# Charge control in a Schottky p-GaN gate with a floating p-layer

A normally-off transistor has this gate stack, from top to bottom: gate metal, p-GaN layer of thickness $t$, barrier, GaN channel. The metal forms a Schottky contact to the p-GaN, and no terminal contacts the p-GaN itself. The problems below derive how many electrons per area, $n$, a fast gate pulse draws into the channel. At each **Predict** mark, stop and commit to an answer before reading on.

## Model and conventions

The coordinate $x$ starts at the metal and points towards the channel. A field is positive when it points along $x$, and a voltage drop is the potential at the upper face minus that at the lower face. The elementary charge is $q>0$, and $\varepsilon$ is the permittivity of the p-GaN. All charges are per unit area, and the stack is one-dimensional. The premises are:

1. The acceptors have uniform density $N_A$ and stay fully ionised. A depleted region therefore has charge density $-qN_A$, and a neutral region has hole density $N_A$.
2. During the pulse no hole enters or leaves the p-layer, and none is generated or recombines. Holes do redistribute inside the layer, so any neutral region is free of field.
3. The barrier has capacitance $C_b$ per area. Its upper and lower faces carry fixed polarisation charges $-\sigma$ and $+\sigma$.
4. The field below the channel is zero throughout the pulse.
5. Electrons in the channel and holes at the upper barrier face are thin sheets. Once the channel is populated, its potential is fixed relative to the grounded source.
6. The pulse starts from equilibrium at $V_G=0$, with an empty channel and a Schottky depletion width $W_0<t$.

The threshold $V_{th}>0$ is the gate voltage at which electrons begin to enter the channel. The overdrive is $U=V_G-V_{th}$.

## Problem 1: Where does the balancing charge sit?

Find the Schottky depletion width $W$ when the channel holds $n$ electrons per area. Assume that part of the p-layer is still neutral.

**Predict:** the p-layer can gain no charge. Can its depletion region still widen?

### Solution

It can, because holes can move within the layer. Let $p_s$ be the density per area of the hole sheet at the upper barrier face. The field is zero in the neutral p-GaN and zero below the channel. By Gauss's law the charges between these two places add up to zero:

$$qp_s-\sigma+\sigma-qn=0 \quad\Rightarrow\quad p_s=n.$$

Each channel electron thus faces one hole across the barrier. Before the pulse $n=0$, so $p_s=0$, and the charge of the p-layer is that of its depleted acceptors, $-qN_AW_0$. Conservation of this charge requires

$$-qN_AW+qn=-qN_AW_0,$$

and therefore

$$W=W_0+\frac{n}{N_A}.$$

The holes for the sheet come from the newly depleted slice of thickness $W-W_0$.

The same equation covers the start of the pulse. While $V_G<V_{th}$, the channel is empty, so $n=0$ and $W=W_0$. The fields in the stack do not change, and the potentials of all layers rise together with the gate. The depletion width at threshold is therefore the zero-bias width.

## Problem 2: From charge to gate voltage

Find the relation between $U$ and $n$ for the partly neutral p-layer.

**Predict:** two regions take up the overdrive. Which of them gives a term in $n^2$?

### Solution

The metal carries the charge $+qN_AW$, which balances the depleted acceptors. The field in the depletion region is

$$E(x)=\frac{qN_A}{\varepsilon}(W-x),\qquad 0\le x\le W.$$

Its integral is the voltage drop across the Schottky region:

$$V_s=\int_0^W E\,dx=\frac{qN_AW^2}{2\varepsilon}.$$

This drop is positive: the metal is at a higher potential than the neutral p-GaN. A positive overdrive increases it, so the Schottky junction is driven in reverse.

Insert $W=W_0+n/N_A$ and subtract the value at threshold:

$$\Delta V_s=\frac{qN_A}{2\varepsilon}\left[\left(W_0+\frac{n}{N_A}\right)^2-W_0^2\right]
=\frac{qnW_0}{\varepsilon}+\frac{qn^2}{2\varepsilon N_A}.$$

The Schottky region supplies the quadratic term, because both its charge and its width grow with $n$.

The barrier has a fixed width. The hole sheet $+qn$ above it and the electron sheet $-qn$ below it change its drop by

$$\Delta V_b=\frac{qn}{C_b}.$$

The polarisation charges do not change, so their contribution is contained in $V_{th}$. The same holds for the work-function terms and the fixed channel potential. The sum $U=\Delta V_s+\Delta V_b$ is the charge-control law:

$$\boxed{V_G-V_{th}=qn\left(\frac{1}{C_b}+\frac{W_0}{\varepsilon}\right)+\frac{qn^2}{2\varepsilon N_A}}$$

## Problem 3: Solve for the channel density

Find $n(U)$ and the differential gate capacitance $C_G=q\,dn/dU$.

**Predict:** does $C_G$ rise or fall as the channel fills?

### Solution

Define a length that combines the initial depletion width with the barrier:

$$L=W_0+\frac{\varepsilon}{C_b}.$$

Multiplying the law by $2\varepsilon N_A/q$ gives

$$n^2+2N_ALn-\frac{2\varepsilon N_AU}{q}=0.$$

The root that vanishes at $U=0$ is

$$n(U)=N_A\left[\sqrt{L^2+\frac{2\varepsilon U}{qN_A}}-L\right].$$

For the capacitance, differentiate the law with respect to $n$:

$$\frac{1}{C_G}=\frac{1}{q}\frac{dU}{dn}=\frac{1}{C_b}+\frac{W_0}{\varepsilon}+\frac{n}{\varepsilon N_A}
=\frac{1}{C_b}+\frac{W}{\varepsilon}.$$

This is the series connection of the barrier and the Schottky depletion region. Since $W$ grows with $n$, the capacitance falls as the channel fills. A smaller $N_A$ makes $1/C_G$ rise faster with $n$, because each added electron then requires a thicker newly depleted slice.

## Problem 4: The p-layer runs out of neutral material

Find the density $n_d$ and overdrive $U_d$ at which the p-layer is fully depleted. Then find the law for larger overdrive, under the same premises.

**Predict:** once no neutral p-GaN is left, does the channel density stop growing?

### Solution

Depletion reaches the barrier when $W=t$. From Problem 1,

$$n_d=N_A(t-W_0).$$

Inserting this density in the charge-control law gives

$$U_d=qn_d\left(\frac{1}{C_b}+\frac{W_0+t}{2\varepsilon}\right).$$

At this point all remaining holes of the layer sit in the sheet at the barrier, with density $n_d$. "Fully depleted" thus means that the layer has no neutral region, while the hole sheet remains.

For $n>n_d$ the hole sheet cannot grow, but the channel still can. The p-layer keeps its charge $-qN_AW_0$, and the polarisation charges cancel each other. Overall neutrality therefore puts the charge $q(N_AW_0+n)$ on the metal. The field in the p-layer becomes

$$E(x)=\frac{q}{\varepsilon}\left(N_AW_0+n-N_Ax\right),\qquad 0\le x\le t.$$

At the barrier face, just above the hole sheet, this field equals $q(n-n_d)/\varepsilon$. It is positive and pushes the holes against the barrier, which is consistent with a sheet at that face.

**Predict:** the depleted width is now fixed at $t$. What form must the new law have?

It must be linear in $n$. The integral of the field across the layer, less the drop at threshold, is

$$\Delta V_s=\frac{qt}{\varepsilon}(N_AW_0+n)-\frac{qN_At^2}{2\varepsilon}-\frac{qN_AW_0^2}{2\varepsilon}
=\frac{qnt}{\varepsilon}-\frac{qN_A(t-W_0)^2}{2\varepsilon}.$$

The metal carries $q(N_AW_0+n)$ and the p-layer $-qN_AW_0$. Together with the fixed charge $-\sigma$, the charge above the barrier is $qn-\sigma$. The change of the barrier drop is therefore still $qn/C_b$, and

$$U=qn\left(\frac{1}{C_b}+\frac{t}{\varepsilon}\right)-\frac{qN_A(t-W_0)^2}{2\varepsilon},\qquad n\ge n_d.$$

To see how the two branches join, subtract this linear expression from the quadratic one at equal $n$:

$$U_{\text{quad}}-U_{\text{lin}}=\frac{q(n-n_d)^2}{2\varepsilon N_A}.$$

The difference and its first derivative vanish at $n_d$, so both the voltage and the gate capacitance are continuous there. Above $n_d$ the difference is positive. The quadratic law, if continued too far, demands too much voltage for a given density and so predicts too few electrons for a given voltage.

The boxed law therefore holds for $0\le n\le N_A(t-W_0)$, and the linear branch takes over from there.

## Problem 5: A lightly activated p-GaN gate

Apply the results to p-GaN with $N_A=$ 2 × 10¹⁷ $\mathrm{cm^{-3}}$. Find the channel density for overdrives of 1 V and 4 V.

For the field along the c axis, take the static dielectric constant of wurtzite GaN, 10.4, a compiled value for 300 K (Ioffe Institute). The remaining parameters belong to a model device and are assumed:

- zero-bias drop across the Schottky depletion region, $V_{bi}=$ 1.5 V
- p-layer thickness, $t=$ 120 nm
- barrier thickness, $d_b=$ 18 nm
- relative permittivity of the barrier, $\kappa_b=$ 10

**Predict:** light activation makes $W_0$ large. Which of the two overdrives, if either, lies within the quadratic law?

### Solution

**Step 1: the initial depletion width.** Setting $V_s=V_{bi}$ at $W=W_0$ in Problem 2 gives

$$W_0=\sqrt{\frac{2\varepsilon V_{bi}}{qN_A}}.$$

The result is 92.8 nm, which is smaller than $t$. The layer therefore starts with a neutral region of thickness 27.2 nm.

The requirement $W_0<t$ can also be written as a lower limit on the acceptor density:

$$N_A>\frac{2\varepsilon V_{bi}}{qt^2}.$$

For this model device the limit is 1.20 × 10¹⁷ $\mathrm{cm^{-3}}$, and the chosen density lies above it.

**Step 2: the end of the quadratic range.** Problem 4 gives $n_d=$ 5.43 × 10¹¹ $\mathrm{cm^{-2}}$. With $C_b=\kappa_b\varepsilon_0/d_b$, where $\varepsilon_0$ is the vacuum permittivity, the corresponding overdrive is $U_d=$ 1.18 V. The smaller overdrive lies below this value and the larger one above it, so each needs its own branch.

**Step 3: the smaller overdrive.** The length $L$ of Problem 3 is 112 nm. The square-root formula then gives $n=$ 4.66 × 10¹¹ $\mathrm{cm^{-2}}$.

The voltage drops provide a check. The Schottky region takes 0.848 V of the overdrive and the barrier takes 0.152 V. The Schottky share is the larger one.

**Step 4: the larger overdrive.** Solving the linear branch for $n$ gives

$$n=\frac{U+qN_A(t-W_0)^2/(2\varepsilon)}{q\left(1/C_b+t/\varepsilon\right)}.$$

The result is 1.71 × 10¹² $\mathrm{cm^{-2}}$. Continuing the quadratic law to this overdrive would give 1.53 × 10¹² $\mathrm{cm^{-2}}$, which is too low by 10.3 percent. The sign of the error agrees with Problem 4.

| Overdrive (V) | Branch | Depleted width (nm) | Hole sheet ($\mathrm{cm^{-2}}$) | Channel density ($\mathrm{cm^{-2}}$) |
|---|---|---|---|---|
| 1 | quadratic | 116 | 4.66 × 10¹¹ | 4.66 × 10¹¹ |
| 4 | linear | 120 | 5.43 × 10¹¹ | 1.71 × 10¹² |

In the first row the hole sheet equals the channel density. In the second row it has stopped at $n_d$, and the additional channel electrons are balanced by additional positive charge on the gate metal. These densities are results for the model device with its assumed parameters.

The hole sheet levels off at $U_d$, while the channel density keeps rising. Both densities are plotted against the overdrive for $N_A=$ 2 × 10¹⁷ $\mathrm{cm^{-3}}$ and $t=$ 120 nm, with the other parameters of the model device also held fixed. The continued quadratic law follows the channel density up to $U_d$ and then falls increasingly below it.

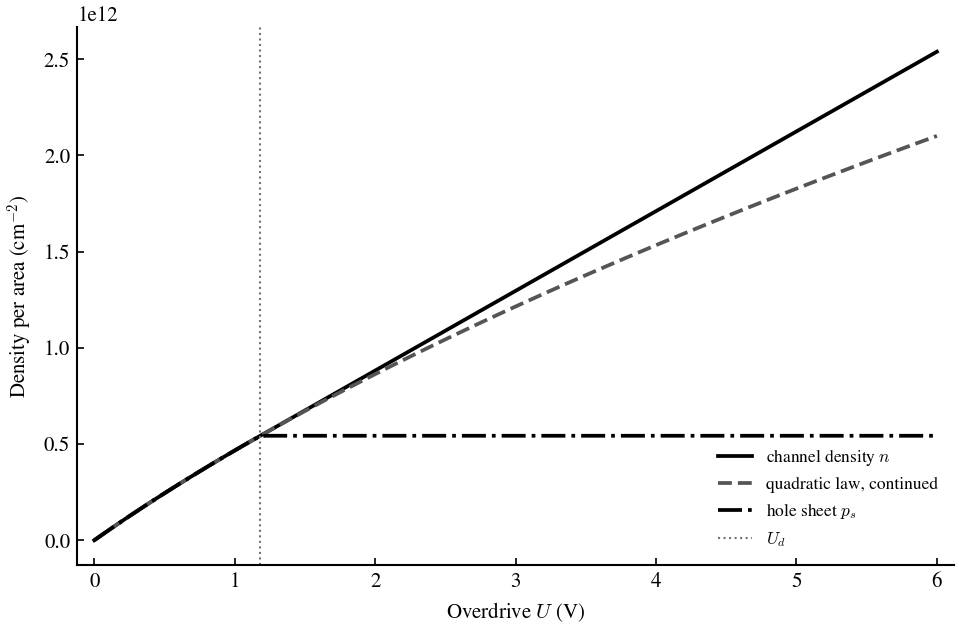

